Question: Why do equilibrium constants fix the radical ratios in a hot-wire gas that is not in equilibrium?

A hot filament feeds H atoms into a flowing mixture of H₂ and a hydride MH₄, with M = C or Si. The gas away from the filament then holds more atomic hydrogen than its own temperature would give at equilibrium. I am told that the radicals nevertheless obey

p(MHₙ)/p(MH₄) = (a product of equilibrium constants) × (p_H/p_H₂)^(4−n)

provided that hydrogen abstraction is "fast". How can equilibrium constants apply to a gas that is out of equilibrium? Why do the total pressure and the amount of MH₄ drop out? And fast compared with what? I would like to see the whole derivation, and a number for SiH₃/SiH₄ in hot-wire silicon deposition at 700 K.

Answer

An equilibrium constant belongs to a single reaction, and it constrains the gas as soon as that one reaction is balanced. The four hydrogen abstractions can be balanced while 2H ⇌ H₂ is not, and your formula is the product of the four balance conditions. It follows both from the Gibbs energy and from the rate equations, and the rate equations also supply the meaning of "fast".

1. Premises and conventions

There are seven reacting species: H, H₂ and the five species MHₙ with n = 0, 1, 2, 3, 4, where MH₀ is the free atom M. A subscript n on a partial pressure p, a number density c or a chemical potential μ refers to MHₙ. Chemical potentials are per mole, R is the gas constant, k_B is Boltzmann's constant and p° is the standard pressure.

(P1) The gas is an ideal mixture, uniform over the volume considered. The translational and internal states of every species are thermally populated at one temperature T. This is the temperature of the gas, as distinct from that of the filament.

(P2) The hydrides are linked by four elementary reactions that follow mass-action kinetics in both directions:

MHₙ + H ⇌ MHₙ₋₁ + H₂,   n = 4, 3, 2, 1.   (1)

I call this reaction "step n", after the hydride that loses an atom. "Forward" means left to right, down the ladder from MH₄ towards M.

(P3) The filament, the feed and the walls hold p_H and p_H₂ at steady, positive values. No relation between these two pressures is assumed. Their ratio is written

x = p_H/p_H₂.

(P4) The steps (1) are fast in both directions and every other process is slow, in the sense that the steps come to balance before anything else changes the amounts of the hydrides. The other processes include recombination, thermal decomposition, reactions between two hydrides, deposition and pumping.

Sections 2 to 5 use P4 as a limit in which those other processes are frozen. Section 6 replaces it by finite loss rates.

2. The balance of one step

By P1 the chemical potential of species i is

μᵢ = μᵢ°(T) + RT ln(pᵢ/p°),   (2)

where the standard potential μᵢ° is a function of temperature alone. This expression needs thermal populations within each species, but it makes no assumption about the amounts of the different species. It therefore holds for H atoms at whatever pressure the filament maintains.

Take a parcel of gas at fixed T and total pressure, over a time that is long for the steps and short for everything else. By P4 its composition changes through the four extents of reaction ξ₁, …, ξ₄. Advancing step n by dξₙ removes dξₙ moles each of MHₙ and H and adds dξₙ moles each of MHₙ₋₁ and H₂. The Gibbs energy changes by

dG = Σₙ (μₙ₋₁ + μ_H₂ − μₙ − μ_H) dξₙ.   (3)

The four steps are independent. Step 1 is the one step that involves the free atom M; of the remaining three, step 2 is the one that involves MH; and so on up the ladder. No step can therefore be built from the others, and the four extents can be varied separately.

By the second law the parcel settles at the minimum of G among the compositions it can reach. At that minimum no species is absent, because by (2) the potential of a species tends to −∞ as its pressure tends to zero, so that forming a trace of it lowers G. Each bracket in (3) must then vanish:

μₙ₋₁ − μₙ = μ_H − μ_H₂.   (4)

Define the standard reaction Gibbs energy and the constant of step n by

ΔG°ₙ = μ°ₙ₋₁ + μ°_H₂ − μ°ₙ − μ°_H,   Kₙ = exp(−ΔG°ₙ/RT).   (5)

Inserting (2) into (4) gives

ΔG°ₙ + RT ln[pₙ₋₁ p_H₂/(pₙ p_H)] = 0.

The standard pressure has cancelled, because the step has two molecules on each side. The pressures are those of the balanced parcel, so p_H and p_H₂ are the maintained values of P3. Taking the exponential,

pₙ₋₁/pₙ = Kₙ x.   (6)

Each step thus fixes the ratio of two neighbouring hydrides, through a function of temperature multiplied by the same x for every step.

3. The ladder

Write the ratio of any hydride to MH₄ as a chain of neighbouring ratios:

pₙ/p₄ = (p₃/p₄)(p₂/p₃) ⋯ (pₙ/pₙ₊₁).

There are 4 − n factors, belonging to the steps 4, 3, …, n + 1. Using (6) for each of them gives the result:

p(MHₙ)/p(MH₄) = K₄ K₃ ⋯ Kₙ₊₁ (p_H/p_H₂)^(4−n).   (7)

Written out, the four rungs are

p₃/p₄ = K₄ x
p₂/p₄ = K₄K₃ x²
p₁/p₄ = K₄K₃K₂ x³
p₀/p₄ = K₄K₃K₂K₁ x⁴.

In the sum of the ΔG° of these steps the standard potentials of the intermediate hydrides cancel. The product of step constants is therefore the equilibrium constant of the overall reaction MH₄ + (4−n) H ⇌ MHₙ + (4−n) H₂. The choice of M enters through the values of the constants, and the form of (7) is the same for carbon and silicon.

Call the right-hand side of (7) Wₙ, with W₄ = 1. The fraction of the five M-bearing species that is present as MHₙ is

fₙ = Wₙ/Z,   Z = W₀ + W₁ + W₂ + W₃ + W₄.   (8)

Every Wₙ depends on T and x alone, and so does the whole distribution. The amount of hydride drops out because each step has one M-bearing molecule on each side. The total pressure drops out, at fixed x, because each step exchanges one H for one H₂.

Three consequences follow from (7) and (8).

First, raising x strips hydrogen from the hydrides monotonically. Let d = 4 − n be the number of atoms removed, and let ⟨ ⟩ denote an average with the weights fₙ. Since Wₙ is proportional to x^d, we have ∂Wₙ/∂ln x = d·Wₙ. Differentiating ln Z once and then again gives

⟨d⟩ = ∂ln Z/∂ln x,   ∂⟨d⟩/∂ln x = ⟨d²⟩ − ⟨d⟩² > 0.   (9)

The last quantity is a variance, and it is positive because all five fractions are positive. The mean rises from 0 as x → 0 to 4 as x → ∞, and by (6) the neighbours MHₙ and MHₙ₋₁ are equally abundant at x = 1/Kₙ.

Second, an intermediate radical need not dominate at any x. For n = 1, 2 or 3, keep just the species n and its two neighbours in Z. Then

1/fₙ ≥ 1 + 1/(Kₙ₊₁x) + Kₙx ≥ 1 + 2√(Kₙ/Kₙ₊₁),   (10)

where the second inequality is that between the arithmetic and geometric means. If Kₙ exceeds Kₙ₊₁/4, the species MHₙ makes up less than half of the hydride, whatever the value of x.

Third, the temperature dependence follows from the van 't Hoff equation, d ln Kₙ/dT = ΔH°ₙ/RT², where ΔH°ₙ is the standard enthalpy of step n. At fixed x,

∂ln(pₙ/p₄)/∂T = (ΔH°₄ + ⋯ + ΔH°ₙ₊₁)/RT².

If the steps that lead to a radical are exothermic in sum, heating the gas at fixed x lowers the ratio of that radical to MH₄.

4. Why this is less than full equilibrium

Four independent reactions among seven species leave three independent conserved sums. With N denoting amounts, they are

the M atoms: Σₙ Nₙ,
the H atoms: Σₙ n Nₙ + N_H + 2N_H₂,
the free hydrogen particles: N_H + N_H₂.

The first two are conserved by any chemical reaction among these species. The third is conserved by the steps (1) because each of them turns one H into one H₂. The recombination 2H → H₂ lowers the third sum by one, so it cannot be assembled from the steps, and balancing them does not balance it. Partial equilibrium accordingly has one more free composition variable than full equilibrium, and x serves as that variable.

To measure the distance from full equilibrium, introduce the dissociation constant of hydrogen, K_D = exp[−(2μ°_H − μ°_H₂)/RT]. If H₂ ⇌ 2H were balanced, (2) would give p_H² = K_D p° p_H₂. At the given T and p_H₂ the ratio x would then have the value

x_eq = √(K_D p°/p_H₂).   (11)

Let s = x/x_eq be the supersaturation of atomic hydrogen. Define the affinity of a reaction as the sum of the chemical potentials of its reactants minus that of its products, so that it vanishes at balance and is positive when the forward direction lowers G. From (2) and (11), the affinity of 2H → H₂ is

A = 2μ_H − μ_H₂ = RT ln[p_H²/(K_D p° p_H₂)] = 2RT ln s.   (12)

Now add μ_H to both sides of (4). Separately, add the conditions (4) for the steps n and n − 1, and then add μ_H₂ to both sides. The two results are

μₙ₋₁ + μ_H − μₙ = A,   μₙ₋₂ + μ_H₂ − μₙ = A.   (13)

Their left-hand sides are the affinities of the addition MHₙ₋₁ + H → MHₙ and of the insertion MHₙ₋₂ + H₂ → MHₙ. On the ladder, every such addition and insertion is out of balance by the same amount as hydrogen recombination. If any one of them were balanced together with the four steps, A would vanish and s would equal 1. This is why P4 has to require that these reactions be slow: a ladder with s ≠ 1 is incompatible with their balance.

Full equilibrium among the seven species is the special case s = 1 of (7). Comparing the two states at the same T and p_H₂,

pₙ/p₄ = (pₙ/p₄)_eq · s^(4−n).   (14)

The filament raises each ratio above its equilibrium value by one factor s for every hydrogen atom removed.

5. The rate equations lead to the same ladder

Let kₙ⁺ and kₙ⁻ be the forward and reverse rate coefficients of step n, and let cᵢ = pᵢ/(k_B T). By P3 the two frequencies

aₙ = kₙ⁺ c_H,   bₙ = kₙ⁻ c_H₂

are constant in time. Here aₙ is the probability per unit time that an MHₙ molecule loses an atom by step n, and bₙ is the probability per unit time that an MHₙ₋₁ molecule regains one. The net rate of step n per unit volume is

Jₙ = aₙcₙ − bₙcₙ₋₁.   (15)

By P1 the rate coefficients are averages over thermal populations, so they depend on T and have the same values as in a fully equilibrated gas at that temperature. In such a gas the principle of detailed balance makes each Jₙ vanish, and (6) holds as well. Together these require kₙ⁺/kₙ⁻ = Kₙ. This is a relation between functions of temperature, so it remains true when x differs from x_eq, and

aₙ/bₙ = Kₙ x.   (16)

With the slow processes frozen, MHₙ is produced by step n + 1 and consumed by step n:

dcₙ/dt = Jₙ₊₁ − Jₙ,   with J₀ = J₅ = 0.   (17)

In a steady state the equation for n = 0 gives J₁ = 0. The equation for n = 1 then gives J₂ = 0, and so on up to J₄. Because the ladder is an open chain, with no closed loop round which a flux could circulate, a steady state has every step balanced. Setting Jₙ = 0 in (15) and using (16) returns (6), and hence (7).

The gas also reaches this state from any initial distribution. Let c̄ₙ be the ladder distribution that has the same total amount of M as the actual gas; by (17) this total is constant. Put uₙ = cₙ/c̄ₙ and wₙ = aₙc̄ₙ = bₙc̄ₙ₋₁, so that (15) becomes Jₙ = wₙ(uₙ − uₙ₋₁). Measure the distance from the ladder by

V = Σₙ c̄ₙ(uₙ − 1)²,

summed over n = 0 to 4. From (17), dV/dt = 2 Σₙ (uₙ − 1)(Jₙ₊₁ − Jₙ). Each Jₙ occurs twice in this sum, once multiplied by uₙ₋₁ − 1 and once by −(uₙ − 1). Collecting the two terms,

dV/dt = −2 Σₙ wₙ(uₙ − uₙ₋₁)²,   (18)

now summed over the four steps. The right-hand side is negative unless all the uₙ are equal, and if they are equal, conservation of M makes them all 1. On deviations that conserve M, both V and −dV/dt are therefore positive definite quadratic forms in a finite number of variables. Their ratio has a positive lower bound, and V decays to zero at least exponentially.

6. Fast compared with what?

Replace P4 by the following premise, which keeps the other processes at finite rates.

(P5) The gas is in a steady state with positive concentrations. The other processes supply MH₄ at a rate Φ per unit volume and remove each MHₙ at a rate λₙcₙ, with λₙ ≥ 0. The species with n < 4 are formed by the steps (1) and by no other route.

The loss frequency λₙ is the total removal rate divided by cₙ. It covers pumping, deposition and reactions with other molecules, the last evaluated at the steady concentrations of the reaction partners.

The balance for MH₄ is Φ = J₄ + λ₄c₄, which sets the amount of MH₄. For n = 0 to 3 the balance is

Jₙ₊₁ = Jₙ + λₙcₙ,   with J₀ = 0.   (19)

Adding these equations from the bottom upwards gives Jₙ = λ₀c₀ + ⋯ + λₙ₋₁cₙ₋₁. Step n must carry a net flux equal to everything that is lost below it. Compare that flux with the reverse flux of the same step by defining

εₙ = Jₙ/(bₙcₙ₋₁) ≥ 0.   (20)

Equation (15) now reads aₙcₙ = bₙcₙ₋₁(1 + εₙ). With (16), and since pressure ratios equal concentration ratios,

pₙ₋₁/pₙ = Kₙ x/(1 + εₙ).   (21)

By (2) and (5), the affinity of step n is RT ln(Kₙx pₙ/pₙ₋₁), which equals RT ln(1 + εₙ). The thermodynamic condition (4) is thus the case εₙ = 0.

The εₙ can be found from the frequencies. For the lowest step, J₁ = λ₀c₀ gives ε₁ directly. For the others, combine (20) with aₙcₙ = bₙcₙ₋₁(1 + εₙ) to get Jₙ = aₙcₙεₙ/(1 + εₙ). Insert this into (19) and divide by bₙ₊₁cₙ:

ε₁ = λ₀/b₁,   εₙ₊₁ = [λₙ + aₙεₙ/(1 + εₙ)]/bₙ₊₁.   (22)

The square bracket is the frequency with which MHₙ is drained, partly by its own loss and partly by the net flux to the rungs below. Multiplying the ratios (21) together as in section 3,

pₙ/p₄ = Wₙ/[(1 + ε₄)(1 + ε₃) ⋯ (1 + εₙ₊₁)].   (23)

If all the λₙ tend to zero at fixed aₙ and bₙ, then (22) sends ε₁, ε₂, ε₃ and ε₄ to zero in turn, and (23) becomes (7).

For finite losses, each factor 1/(1 + ε) can be written as 1 − δ, with δ = ε/(1 + ε) lying between 0 and 1 and not exceeding ε. A product of such factors is at least 1 minus the sum of the δ, as follows by induction from (1 − δ)(1 − δ′) ≥ 1 − δ − δ′. Hence

1 − (ε₄ + ⋯ + εₙ₊₁) ≤ (pₙ/p₄)/Wₙ ≤ 1.   (24)

Under P5 the ladder is an upper bound on each ratio, and the relative shortfall is at most the sum of the ε of the steps involved. "Fast" therefore means εₙ ≪ 1: a radical must be returned up the ladder by H₂ much more often than it is drained. The frequency that has to be large is the reverse one, bₙ = kₙ⁺c_H₂/Kₙ. At a given forward coefficient, a large Kₙ makes this condition harder to meet.

For the top rung the lower steps can be eliminated. The fraction ε₃/(1 + ε₃) lies between 0 and 1, so (22) confines ε₄ to the range

λ₃/b₄ ≤ ε₄ ≤ (λ₃ + a₃)/b₄.   (25)

Inserting these limits into (21) gives

a₄/(b₄ + λ₃ + a₃) ≤ p₃/p₄ ≤ a₄/(b₄ + λ₃).   (26)

So λ₃ + a₃ ≪ b₄ is sufficient for p₃/p₄ = K₄x, whether or not the lower steps are balanced. The complete ladder (7) holds under P1 to P3 with either P4 or, for finite losses, P5 and all four εₙ ≪ 1.

7. SiH₃/SiH₄ in hot-wire deposition at 700 K

Consider a region of a hot-wire reactor, away from the filament, in which T = 700 K, p_H₂ = 1000 Pa and p_H = 0.0001 Pa. Then x = 1.0 × 10⁻⁷. The standard pressure is p° = 100 kPa.

Describe the gas by a model with the following assumed round parameters, all taken at this temperature. The results below are those of this model.

Step 4, SiH₄ + H ⇌ SiH₃ + H₂: ΔH°₄ = −50 kJ/mol and ΔS°₄ = 25 J/(mol K).
Dissociation, H₂ ⇌ 2H: ΔH° = 440 kJ/mol and ΔS° = 110 J/(mol K).
Forward coefficients: k₄⁺ = 1.0 × 10⁻¹¹ cm³/s and k₃⁺ = 2.0 × 10⁻¹¹ cm³/s.

The standard Gibbs energy of step 4 is ΔG°₄ = ΔH°₄ − TΔS°₄ = −67.5 kJ/mol. With RT = 5.82 kJ/mol, equation (5) gives K₄ = 1.09 × 10⁵. The top rung of the ladder is then

p(SiH₃)/p(SiH₄) = K₄x = 0.0109.

For comparison with full equilibrium, the dissociation parameters give K_D = 8.19 × 10⁻²⁸, and (11) gives x_eq = 2.86 × 10⁻¹³. A fully equilibrated gas at the same temperature and H₂ pressure would have p(SiH₃)/p(SiH₄) = K₄x_eq = 3.11 × 10⁻⁸. In agreement with (14), the ladder value exceeds this by the factor s = 3.49 × 10⁵. By (12) and (13), both 2H → H₂ and SiH₃ + H → SiH₄ have an affinity of 149 kJ/mol, while that of the balanced abstraction is zero.

To see which losses are compatible with this balance, we need the frequencies. The number densities are c_H₂ = 1.03 × 10¹⁷ cm⁻³ and c_H = 1.03 × 10¹⁰ cm⁻³, and detailed balance gives k₄⁻ = k₄⁺/K₄ = 9.19 × 10⁻¹⁷ cm³/s. Therefore

a₄ = 0.103 s⁻¹ (SiH₄ → SiH₃),
b₄ = 9.51 s⁻¹ (SiH₃ → SiH₄),
a₃ = 0.207 s⁻¹ (SiH₃ → SiH₂).

Take three assumed values of the SiH₃ loss frequency λ₃, which includes deposition on the growing film. For each of them, (26) brackets the steady ratio p(SiH₃)/p(SiH₄):

λ₃ = 0.1 s⁻¹: lower bound 0.0105, upper bound 0.0108
λ₃ = 10 s⁻¹: lower bound 0.00525, upper bound 0.00530
λ₃ = 1000 s⁻¹: lower bound 1.02 × 10⁻⁴, upper bound 1.02 × 10⁻⁴

In the first case (25) gives ε₄ ≤ 0.032, and the step is close to balance. This is so even though the forward frequency a₄ is about equal to the loss frequency, because the comparison that counts is with b₄. In the second case the loss frequency is about equal to b₄, and the ratio is about half of the ladder value. In the third case it is about a hundredth of the ladder value and is close to a₄/λ₃ = 1.03 × 10⁻⁴, an expression in which K₄ no longer appears.

The bracket (26) on the top rung is plotted here against the loss frequency λ₃, at fixed T = 700 K, p_H₂ = 1000 Pa and p_H = 0.0001 Pa. Its two bounds nearly coincide, because a₃ is only 2.2 % of b₄. The ratio p(SiH₃)/p(SiH₄) stays close to the ladder value K₄x = 0.0109 while λ₃ ≪ b₄, and bends over to the loss-dominated limit a₄/λ₃ around λ₃ = b₄ = 9.51 s⁻¹, where the two limiting lines cross.

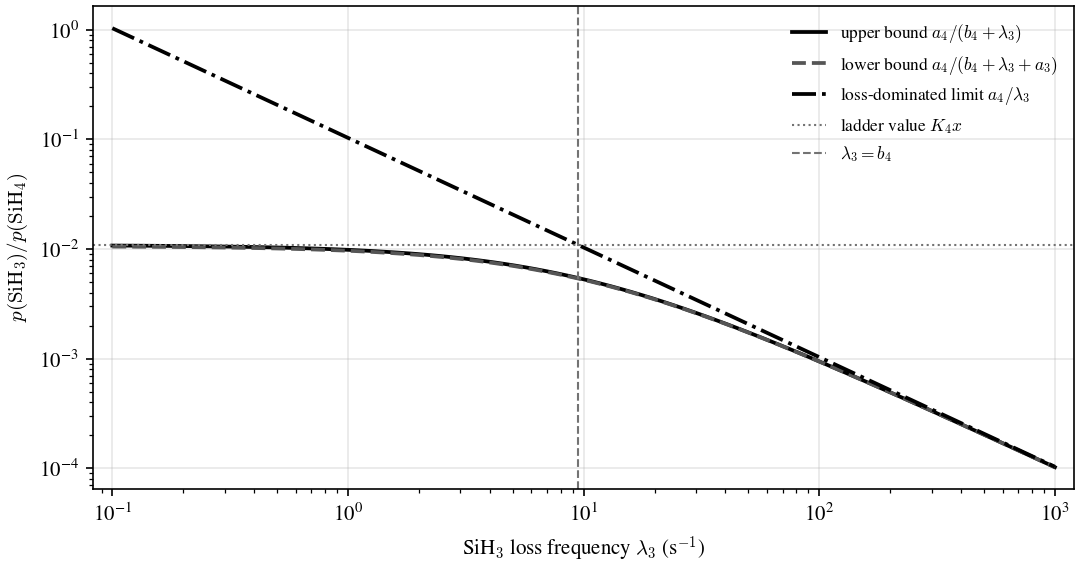

For this model gas the ladder thus gives p(SiH₃)/p(SiH₄) = 0.0109 from T and p_H/p_H₂ alone. That value is an upper bound at all three loss frequencies. At λ₃ = 0.1 s⁻¹ the steady ratio falls short of it by at most 3.1 %, although atomic hydrogen stands at 3.49 × 10⁵ times its equilibrium pressure.